# Appendix A. Neumann's integral, Heine's formula and partial waves in momentum space

## A.1 Premises and conventions

Throughout, $l$ is a non-negative integer, $t$ is real with $-1\le t\le 1$, and $z$ is real with $z>1$. The Legendre polynomials are defined by Rodrigues' formula,

$$P_l(t)=\frac{1}{2^l\,l!}\frac{d^l}{dt^l}(t^2-1)^l. \tag{A1}$$

With the operator $\mathcal L_t=\frac{d}{dt}(1-t^2)\frac{d}{dt}$ they satisfy Legendre's equation $\mathcal L_tP_l=-l(l+1)P_l$. We take as known the value $P_l(1)=1$, the bound $|P_l(t)|\le1$, and the orthogonality relation, recurrence and generating function

$$\int_{-1}^1P_l(t)P_{l'}(t)\,dt=\frac{2\delta_{ll'}}{2l+1}, \tag{A2}$$

$$(2l+1)\,tP_l=(l+1)P_{l+1}+lP_{l-1}, \tag{A3}$$

$$(1-2ht+h^2)^{-1/2}=\sum_{l=0}^\infty h^lP_l(t),\qquad 0\le h<1. \tag{A4}$$

In recurrences, the term with index $-1$ carries the factor $l=0$ and is dropped.

The symbols $\mathbf p$ and $\mathbf p'$ denote non-zero wave vectors, so that the momenta are $\hbar\mathbf p$ and $\hbar\mathbf p'$. The angle between them is $\gamma$, and $q=|\mathbf p-\mathbf p'|$. The spherical harmonics $Y_{lm}$ are orthonormal on the unit sphere, and $j_l$ are the spherical Bessel functions, with $j_0(x)=\sin x/x$. We use the two addition theorems

$$(2l+1)P_l(\cos\gamma)=4\pi\sum_{m=-l}^{l}Y_{lm}(\hat{\mathbf p})\,Y^*_{lm}(\hat{\mathbf p}'), \tag{A5}$$

$$j_0(qr)=\sum_{l=0}^\infty(2l+1)\,j_l(pr)\,j_l(p'r)\,P_l(\cos\gamma). \tag{A6}$$

The Fourier transform is $\tilde f(\mathbf p)=\int d^3r\,e^{-i\mathbf p\cdot\mathbf r}f(\mathbf r)$, and its inverse carries the measure $d^3p/(2\pi)^3$.

The Legendre function of the second kind is defined on $z>1$ by the conditions

$$\mathcal L_zQ_l=-l(l+1)Q_l,\qquad \lim_{z\to\infty}z^{l+1}Q_l(z)=\frac{l!}{(2l+1)!!}. \tag{A7}$$

The next section shows that one function, and no second one, satisfies them.

## A.2 Neumann's integral

Consider the integral

$$I_l(z)=\frac12\int_{-1}^1\frac{P_l(t)}{z-t}\,dt.$$

Since $z-t\ge z-1>0$, the integrand is smooth and may be differentiated under the integral sign.

**Differential equation.** Carrying out the derivatives of the kernel with respect to each variable gives

$$\mathcal L_z\frac1{z-t}=\frac{2(1-z^2)}{(z-t)^3}+\frac{2z}{(z-t)^2},\qquad \mathcal L_t\frac1{z-t}=\frac{2(1-t^2)}{(z-t)^3}-\frac{2t}{(z-t)^2}.$$

On a common denominator the two expressions coincide:

$$\mathcal L_z\frac1{z-t}=\mathcal L_t\frac1{z-t}=\frac{2(1-zt)}{(z-t)^3}. \tag{A8}$$

The operator acting on $I_l$ can therefore be moved from $z$ to $t$. Two integrations by parts then move it onto $P_l$. The boundary terms contain the factor $1-t^2$ and vanish, so that

$$\mathcal L_zI_l=\frac12\int_{-1}^1\frac{\mathcal L_tP_l(t)}{z-t}\,dt=-l(l+1)I_l.$$

**Normalisation.** Insert (A1) into $I_l$ and integrate by parts $l$ times. The boundary terms vanish because $(t^2-1)^l$ has zeros of order $l$ at $t=\pm1$. The $l$-th derivative of $(z-t)^{-1}$ with respect to $t$ is $l!\,(z-t)^{-l-1}$, and the sign $(-1)^l$ turns $(t^2-1)^l$ into $(1-t^2)^l$. Hence

$$I_l(z)=\frac12\int_{-1}^1\left[\frac{1-t^2}{2(z-t)}\right]^l\frac{dt}{z-t}. \tag{A9}$$

As $z\to\infty$, the ratio $z/(z-t)$ tends to 1 uniformly in $t$, so $z^{l+1}I_l\to2^{-l-1}B_l$ with $B_l=\int_{-1}^1(1-t^2)^l\,dt$. One integration by parts gives $B_l=2l\,(B_{l-1}-B_l)$ for $l\ge1$, that is, $B_l=2lB_{l-1}/(2l+1)$. Starting from $B_0=2$ we obtain $B_l=2^{l+1}l!/(2l+1)!!$. Thus $I_l$ has the limit required in (A7).

**Uniqueness.** Legendre's equation is linear, of second order and without singular points on $z>1$. Its solutions $P_l$ and $I_l$ are independent, because $I_l$ tends to zero at infinity and the polynomial $P_l$ does not. Every solution is therefore a combination of the two. Decay at infinity removes $P_l$, and the limit in (A7) fixes the coefficient of $I_l$ at 1. This proves **Neumann's integral**,

$$\boxed{Q_l(z)=\frac12\int_{-1}^1\frac{P_l(t)}{z-t}\,dt.} \tag{A10}$$

## A.3 Recurrence, bounds and the limit $z\to1$

Multiply (A3) by $1/[2(z-t)]$ and integrate over $t$. On the left use $t/(z-t)=z/(z-t)-1$, together with $\frac12\int_{-1}^1P_l\,dt=\delta_{l0}$, which follows from (A2). The result is

$$(2l+1)\,zQ_l=(l+1)Q_{l+1}+lQ_{l-1}+\delta_{l0}. \tag{A11}$$

The integral (A10) is elementary for $l=0$, and (A11) generates the higher functions from it:

$$Q_0=\frac12\ln\frac{z+1}{z-1},\qquad Q_1=zQ_0-1,\qquad Q_2=\frac{3z^2-1}{2}\,Q_0-\frac{3z}{2}. \tag{A12}$$

To bound $Q_l$ as a function of $l$, define

$$\rho=z+\sqrt{z^2-1}>1,\qquad\text{so that}\qquad 2z=\rho+\rho^{-1}.$$

The bracket in (A9) is positive for $|t|<1$, and it obeys

$$\frac1\rho-\frac{1-t^2}{2(z-t)}=\frac{(t-\rho^{-1})^2}{2(z-t)}\ge0,$$

with equality at the single point $t=1/\rho$. Raising $l$ by one multiplies the positive integrand of (A9) by this bracket. Consequently

$$0<Q_{l+1}(z)<\frac{Q_l(z)}{\rho},\qquad Q_l(z)\le Q_0(z)\,\rho^{-l}. \tag{A13}$$

For the behaviour near $z=1$, add and subtract $P_l(z)$ in the numerator of (A10):

$$Q_l(z)=P_l(z)Q_0(z)-w_l(z),\qquad w_l(z)=\frac12\int_{-1}^1\frac{P_l(z)-P_l(t)}{z-t}\,dt.$$

The numerator in $w_l$ is divisible by $z-t$, so $w_l$ is a polynomial, with $w_0=0$ and $w_1=1$. For $l\ge1$ both $Q_l$ and $P_lQ_0$ satisfy the recurrence (A11), and so does their difference $w_l$. At $z=1$ this recurrence can be written as

$$(l+1)\,[w_{l+1}(1)-w_l(1)]=l\,[w_l(1)-w_{l-1}(1)].$$

The right side is thus independent of $l$ and equals its value 1 at $l=1$. Summing the differences gives $w_l(1)=H_l$, where $H_l=\sum_{\nu=1}^l1/\nu$ and $H_0=0$. Since $[P_l(z)-1]Q_0(z)\to0$ as $z\to1$, we find at fixed $l$

$$Q_l(z)=\frac12\ln\frac{2}{z-1}-H_l+o(1). \tag{A14}$$

## A.4 Heine's formula

By (A2) and (A10), the Legendre coefficients of $1/(z-t)$, regarded as a function of $t$, are $(2l+1)Q_l(z)$. We prove convergence of the series by summing a finite number of its terms in closed form.

Multiply (A11) by $P_l(t)$, multiply (A3) by $Q_l(z)$, and subtract the second equation from the first. This gives

$$(2l+1)(z-t)\,Q_l(z)P_l(t)=\delta_{l0}+D_l-D_{l-1},$$

where

$$D_l=(l+1)\,[P_l(t)Q_{l+1}(z)-P_{l+1}(t)Q_l(z)],\qquad D_{-1}=0.$$

In the sum from $l=0$ to $l=N$ the terms $D_l$ cancel in pairs, and $1+D_N$ remains. Division by $z-t$ yields

$$\sum_{l=0}^N(2l+1)\,Q_l(z)P_l(t)=\frac{1+D_N}{z-t}. \tag{A15}$$

The bound $|P_l|\le1$ and the inequalities (A13) limit the remainder:

$$\left|\frac{D_N}{z-t}\right|\le\frac{(N+1)(Q_N+Q_{N+1})}{z-1}\le\frac{2(N+1)\,Q_0(z)}{z-1}\,\rho^{-N}. \tag{A16}$$

The last expression is independent of $t$ and tends to zero as $N\to\infty$, because $\rho>1$. This proves **Heine's formula**,

$$\boxed{\frac1{z-t}=\sum_{l=0}^\infty(2l+1)\,Q_l(z)\,P_l(t).} \tag{A17}$$

Its terms are bounded in magnitude by $(2l+1)Q_0\rho^{-l}$. For each $z>1$ the series therefore converges absolutely and uniformly on $-1\le t\le1$, and it may be integrated term by term over angles.

At $t=1$ all terms are positive and their sum is $1/(z-1)$. According to (A15), the terms up to $l=N$ supply the fraction

$$S_N=(z-1)\sum_{l=0}^N(2l+1)Q_l(z)=1-(N+1)\,[Q_N(z)-Q_{N+1}(z)] \tag{A18}$$

of this sum.

## A.5 Partial waves of the screened Coulomb interaction

Take the attractive potential

$$V(r)=-g\,\frac{e^{-ar}}{r},\qquad g>0,\quad a>0, \tag{A19}$$

where $a$ is the inverse screening length. The average of a plane wave over the directions of $\mathbf r$ is $j_0(qr)$, so the Fourier transform reduces to a radial integral:

$$\tilde V(q)=-4\pi g\int_0^\infty r\,e^{-ar}j_0(qr)\,dr=-\frac{4\pi g}{q}\,\mathrm{Im}\,\frac1{a-iq}=-\frac{4\pi g}{q^2+a^2}. \tag{A20}$$

The law of cosines gives $q^2+a^2=2pp'(z-\cos\gamma)$, with

$$z=z(p,p')=\frac{p^2+p'^2+a^2}{2pp'}=1+\frac{(p-p')^2+a^2}{2pp'}. \tag{A21}$$

The second form shows that $z>1$ for all $p,p'>0$ when $a>0$. Heine's formula therefore applies with $t=\cos\gamma$:

$$\boxed{\frac1{|\mathbf p-\mathbf p'|^2+a^2}=\frac1{2pp'}\sum_{l=0}^\infty(2l+1)\,Q_l(z)\,P_l(\cos\gamma).} \tag{A22}$$

For $a=0$ the same expansion holds if $p\ne p'$, and by (A14) each $Q_l$ then diverges logarithmically as $p'\to p$. From here on we keep $a>0$. The addition theorem (A5) separates the two directions:

$$\tilde V(|\mathbf p-\mathbf p'|)=-\frac{8\pi^2g}{pp'}\sum_{l,m}Q_l(z)\,Y_{lm}(\hat{\mathbf p})\,Y^*_{lm}(\hat{\mathbf p}'). \tag{A23}$$

The same coefficients can be written as integrals in position space. By (A20),

$$\int_0^\infty r\,e^{-ar}j_0(qr)\,dr=\frac1{2pp'(z-\cos\gamma)}.$$

Multiply both sides by $\frac12P_l(\cos\gamma)$ and integrate over $\cos\gamma$. On the left the two integrations may be interchanged, since $|j_0|\le1$ and $re^{-ar}$ is integrable. Equations (A6) and (A2) then select the product $j_l(pr)j_l(p'r)$. The right side becomes Neumann's integral, and we obtain

$$\int_0^\infty r\,e^{-ar}j_l(pr)\,j_l(p'r)\,dr=\frac{Q_l(z)}{2pp'}. \tag{A24}$$

## A.6 The radial equation and its bound states

Let two non-relativistic particles of reduced mass $\mu$ interact through (A19). Define the Bohr radius, the energy unit and the dimensionless screening parameter by

$$a_B=\frac{\hbar^2}{\mu g},\qquad E_X=\frac{\hbar^2}{2\mu a_B^2},\qquad \sigma=a\,a_B.$$

The energy $E$ of the relative motion is measured from the edge of the continuum. By the convolution theorem, the Schrödinger equation of a bound state reads

$$\left(\frac{\hbar^2p^2}{2\mu}-E\right)\tilde\psi(\mathbf p)=-\int\frac{d^3p'}{(2\pi)^3}\,\tilde V(|\mathbf p-\mathbf p'|)\,\tilde\psi(\mathbf p'). \tag{A25}$$

Put $\tilde\psi=u(p)Y_{lm}(\hat{\mathbf p})/p$ and insert (A23). Orthonormality of the harmonics selects one term of the sum, and the numerical factors combine to $8\pi^2g/(2\pi)^3=g/\pi$. Multiplication by $2\mu p/\hbar^2$ gives

$$\left(p^2-\frac{2\mu E}{\hbar^2}\right)u(p)=\frac{2}{\pi a_B}\int_0^\infty Q_l\big(z(p,p')\big)\,u(p')\,dp'. \tag{A26}$$

The kernel is real and symmetric, so $u$ can be chosen real. Multiplying by $u$ and integrating gives the energy as a functional of $u$:

$$\frac{E}{E_X}=a_B^2\,\frac{K-2W/(\pi a_B)}{\int_0^\infty u^2\,dp}, \tag{A27}$$

$$K=\int_0^\infty p^2u^2\,dp,\qquad W=\int_0^\infty\!\!\int_0^\infty Q_l(z)\,u(p)\,u(p')\,dp\,dp'.$$

We consider normalisable states with finite $K$.

**A necessary condition for binding.** Denote the diagonal of the kernel by $d_l(p)=Q_l(1+a^2/2p^2)$. Equation (A24) expresses $Q_l(z)$ as a scalar product of $pj_l(pr)$ and $p'j_l(p'r)$ with the positive weight $2re^{-ar}$. The Cauchy–Schwarz inequality therefore gives $Q_l(z)\le\sqrt{d_l(p)d_l(p')}$. A second use of that inequality, now in the variable $p$, gives

$$W\le\left(\int_0^\infty\sqrt{d_l}\,|u|\,dp\right)^2\le K\int_0^\infty\frac{d_l(p)}{p^2}\,dp.$$

The last integral follows from Neumann's formula on doing the $p$ integration first:

$$\int_0^\infty\frac{d_l}{p^2}\,dp=\frac12\int_{-1}^1dt\,P_l(t)\int_0^\infty\frac{dp}{(1-t)p^2+a^2/2}=\frac{\pi}{2a}\int_{-1}^1\frac{P_l(t)\,dt}{\sqrt{2(1-t)}}.$$

The interchange is allowed because $(1-t)^{-1/2}$ is integrable. By (A4) and (A2), the integral of $P_l(t)(1-2ht+h^2)^{-1/2}$ over $t$ equals $2h^l/(2l+1)$. Since $1-2ht+h^2\ge2h(1-t)$, dominated convergence permits the limit $h\to1$, and

$$\int_0^\infty Q_l\!\left(1+\frac{a^2}{2p^2}\right)\frac{dp}{p^2}=\frac{\pi}{(2l+1)\,a}. \tag{A28}$$

The numerator of (A27) is thus at least $K\,[1-2/((2l+1)\sigma)]$. A state of angular momentum $l$ with $E<0$ therefore requires

$$\sigma<\frac{2}{2l+1}. \tag{A29}$$

**A sufficient condition for binding.** For $l=0$ take the trial function $u=p/(p^2+\beta^2)^2$ with $\beta>0$. The substitution $p=\beta\tan\vartheta$ gives $\int_0^\infty u^2dp=\pi/(32\beta^5)$ and $K=\pi/(32\beta^3)$. The residue at the double pole $p=i\beta$ gives

$$\int_0^\infty p\,u(p)\,j_0(pr)\,dp=\frac{\pi}{4\beta}\,e^{-\beta r}.$$

With (A24), the double integral $W$ factorises under the integral over $r$:

$$W=2\int_0^\infty r\,e^{-ar}\left(\frac{\pi e^{-\beta r}}{4\beta}\right)^2dr=\frac{\pi^2}{8\beta^2(2\beta+a)^2}.$$

In terms of $x=\beta a_B$, the functional (A27) becomes

$$\frac{E(x)}{E_X}=x^2-\frac{8x^3}{(2x+\sigma)^2}. \tag{A30}$$

At $x=1/2$ this equals $1/4-1/(1+\sigma)^2$, which is negative for $\sigma<1$. By the variational principle, a bound state with $l=0$ exists for $\sigma<1$, and the minimum of (A30) is an upper bound on its energy. By (A29), there is no state of negative energy in any partial wave for $\sigma\ge2$.

## A.7 Born phase shifts

At positive energy $E=\hbar^2k^2/2\mu$, write the wave function as $\chi_l(r)Y_{lm}(\hat{\mathbf r})/r$. The radial function vanishes at the origin and satisfies

$$\chi_l''+\left[k^2-\frac{l(l+1)}{r^2}\right]\chi_l=U\chi_l,\qquad U(r)=-\frac{2}{a_B}\frac{e^{-ar}}{r}. \tag{A31}$$

We fix the sign of the phase shift $\delta_l$ and the normalisation, for $\cos\delta_l\ne0$, by

$$\chi_l\to\sin\varphi+\tan\delta_l\,\cos\varphi\quad(r\to\infty),\qquad \varphi=kr-\frac{l\pi}{2}.$$

The regular solution for $U=0$ is $\chi_l^0=kr\,j_l(kr)$, which tends to $\sin\varphi$. Multiply (A31) by $\chi_l^0$, multiply the free equation by $\chi_l$, and subtract:

$$\frac{d}{dr}\left(\chi_l^0\frac{d\chi_l}{dr}-\chi_l\frac{d\chi_l^0}{dr}\right)=\chi_l^0\,U\chi_l.$$

The expression in parentheses vanishes at the origin. The asymptotic forms show that it tends to $-k\tan\delta_l$ at infinity. Integration over $r$ gives

$$\tan\delta_l=-\frac1k\int_0^\infty\chi_l^0\,U\chi_l\,dr. \tag{A32}$$

The first Born approximation, marked by the superscript (1), is the term of first order in $g$ at fixed $k$ and $a$. Since $U$ is itself of first order, this term follows on replacing $\chi_l$ by $\chi_l^0$ in (A32):

$$\tan\delta_l^{(1)}=\frac{2k}{a_B}\int_0^\infty r\,e^{-ar}j_l(kr)^2\,dr.$$

The integral is (A24) at $p=p'=k$, and therefore

$$\boxed{\tan\delta_l^{(1)}=\frac1{ka_B}\,Q_l\!\left(1+\frac{a^2}{2k^2}\right).} \tag{A33}$$

By (A13) this quantity is positive for the attractive potential, and it falls by more than a factor $\rho$ from each partial wave to the next. For a repulsive potential of the same strength, $U$ and hence (A33) change sign.

The limit in (A7) gives the threshold law, and (A14) gives the form for weak screening, both at fixed $l$:

$$ka_B\tan\delta_l^{(1)}\simeq\begin{cases}\dfrac{l!}{(2l+1)!!}\left(\dfrac{2k^2}{a^2}\right)^{l+1}, & k/a\to0,\\[2ex] \ln\dfrac{2k}{a}-H_l, & k/a\to\infty.\end{cases} \tag{A34}$$

Thus $\tan\delta_l^{(1)}$ is proportional to $k^{2l+1}$ at threshold. As $a\to0$ at fixed $k$, the divergent logarithm is common to all partial waves, and $\tan\delta_l^{(1)}-\tan\delta_0^{(1)}$ tends to $-H_l/(ka_B)$.

The scattering amplitude at angle $\theta$ has the partial-wave expansion $f=k^{-1}\sum_l(2l+1)e^{i\delta_l}\sin\delta_l\,P_l(\cos\theta)$. To first order in $g$, the factor $e^{i\delta_l}\sin\delta_l$ equals $\tan\delta_l^{(1)}$. Heine's formula with $z=1+a^2/2k^2$ then sums the series:

$$f^{(1)}(\theta)=\frac{1}{k^2a_B\,(z-\cos\theta)}=\frac{2}{a_B\,(q^2+a^2)}=-\frac{\mu\,\tilde V(q)}{2\pi\hbar^2}, \tag{A35}$$

where $q=2k\sin(\theta/2)$. The forward amplitude is $f^{(1)}(0)=2/(a^2a_B)$, and the partial waves up to $l=N$ supply the fraction $S_N$ of it given by (A18).

## A.8 Illustration: a screened Wannier exciton in highly excited germanium

**Model.** An electron and a hole move in isotropic parabolic bands, with an assumed reduced mass of 0.1 times the free-electron mass. The temperature is $T$ = 300 K. The background is a uniform dielectric with the static dielectric constant of germanium, $\varepsilon$ = 16.2 (compiled value, Ioffe Institute). In SI units the coupling constant is $g=e^2/(4\pi\varepsilon\varepsilon_0)$.

The excitation maintains a plasma of electrons and holes, each of density $n$ = 1.0 × 10¹⁷ cm⁻³. We assume that this plasma obeys Boltzmann statistics and screens statically and linearly. All results below belong to this model.

In an electrostatic potential $\Phi$, the hole and electron densities are $n(1\mp e\Phi/k_BT)$ to linear order. The induced charge density is then $-2ne^2\Phi/k_BT$. Away from a point charge, Poisson's equation becomes $\nabla^2\Phi=a^2\Phi$, with

$$a^2=\frac{2ne^2}{\varepsilon\varepsilon_0k_BT}. \tag{A36}$$

Its spherically symmetric decaying solution is proportional to $e^{-ar}/r$, so the pair interaction has the form (A19). The inputs give $a_B$ = 8.57 nm, $E_X$ = 5.18 meV and a screening length $1/a$ = 10.8 nm. The screening parameter is $\sigma$ = 0.797.

**Bound states.** This value of $\sigma$ lies between $2/3$ and 1. By (A30) a bound exciton with $l=0$ exists, and by (A29) there is none with $l\ge1$. At fixed temperature $\sigma^2$ is proportional to $n$. The model therefore has a bound exciton at densities below 1.57 × 10¹⁷ cm⁻³, where $\sigma=1$, and none at densities above 6.30 × 10¹⁷ cm⁻³, where $\sigma=2$.

At the chosen density the minimum of (A30) lies at $x$ = 0.701. It shows that the binding energy $-E$ is at least 0.41 meV.

To solve (A26) for $l=0$, put $y=pa_B$ and use the geometric grid $y_\nu=y_0b^\nu$. Equal steps in $\ln y$ give the quadrature weights $y_\nu\ln b$. For the vector with components $\sqrt{y_\nu}\,u(y_\nu/a_B)$, equation (A26) with $Q_0$ from (A12) becomes the eigenvalue problem of the symmetric matrix

$$M_{\nu\nu'}=y_\nu^2\,\delta_{\nu\nu'}-\frac{\ln b}{\pi}\sqrt{y_\nu y_{\nu'}}\;\ln\frac{(y_\nu+y_{\nu'})^2+\sigma^2}{(y_\nu-y_{\nu'})^2+\sigma^2}, \tag{A37}$$

whose eigenvalues are the grid values of $E/E_X$. With 60 points, $y_0$ = 0.005 and $b$ = 1.17, the matrix has one negative eigenvalue, $E/E_X$ = −0.0909. The corresponding binding energy is 0.47 meV, which exceeds the variational lower bound.

**Continuum states.** Take a pair with the relative kinetic energy $k_BT$ = 25.9 meV. Then $ka_B$ = 2.23, the argument of the Legendre functions in (A33) is $z$ = 1.064, and $\rho$ = 1.43. The table lists $Q_l$ from (A11) and (A12), the first-order phase shifts from (A33), and the cumulative fractions from (A18).

| $l$ | $Q_l(z)$ | $\tan\delta_l^{(1)}$ | $S_l$ |
|---|---|---|---|
| 0 | 1.74 | 0.779 | 0.111 |
| 1 | 0.850 | 0.381 | 0.273 |
| 2 | 0.487 | 0.218 | 0.428 |
| 3 | 0.296 | 0.132 | 0.560 |
| 4 | 0.186 | 0.0832 | 0.666 |
| 5 | 0.119 | 0.0533 | 0.750 |

The ratio of each $\tan\delta_l^{(1)}$ to the preceding one is below $1/\rho$ = 0.701, in accordance with (A13). The first-order forward amplitude is $f^{(1)}(0)$ = 27.0 nm. The wave $l=0$, which holds the bound exciton, supplies 11 per cent of this amplitude, and the six waves with $l\le5$ together supply 75 per cent.

The first-order phase shifts $\tan\delta_l^{(1)}$ of (A33) are plotted against $ka_B$ for $l=0$ to 3, on logarithmic axes and at the fixed screening parameter $\sigma$ = 0.797. For $k\ll a$ they rise as $k^{2l+1}$ and the wave $l=0$ dominates, whereas for $k\gg a$ they fall and draw together, because they share the logarithm in (A34). The thermal pair of the table, marked at $ka_B$ = 2.23, lies above $k=a$, where several partial waves contribute appreciably.

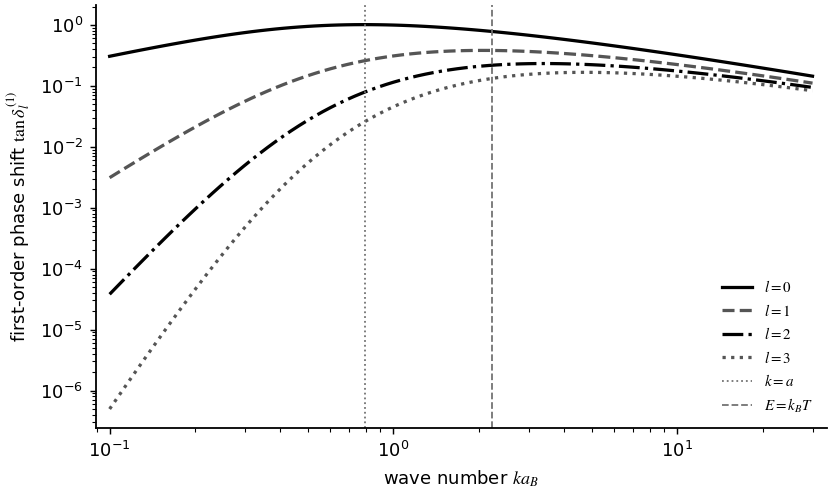

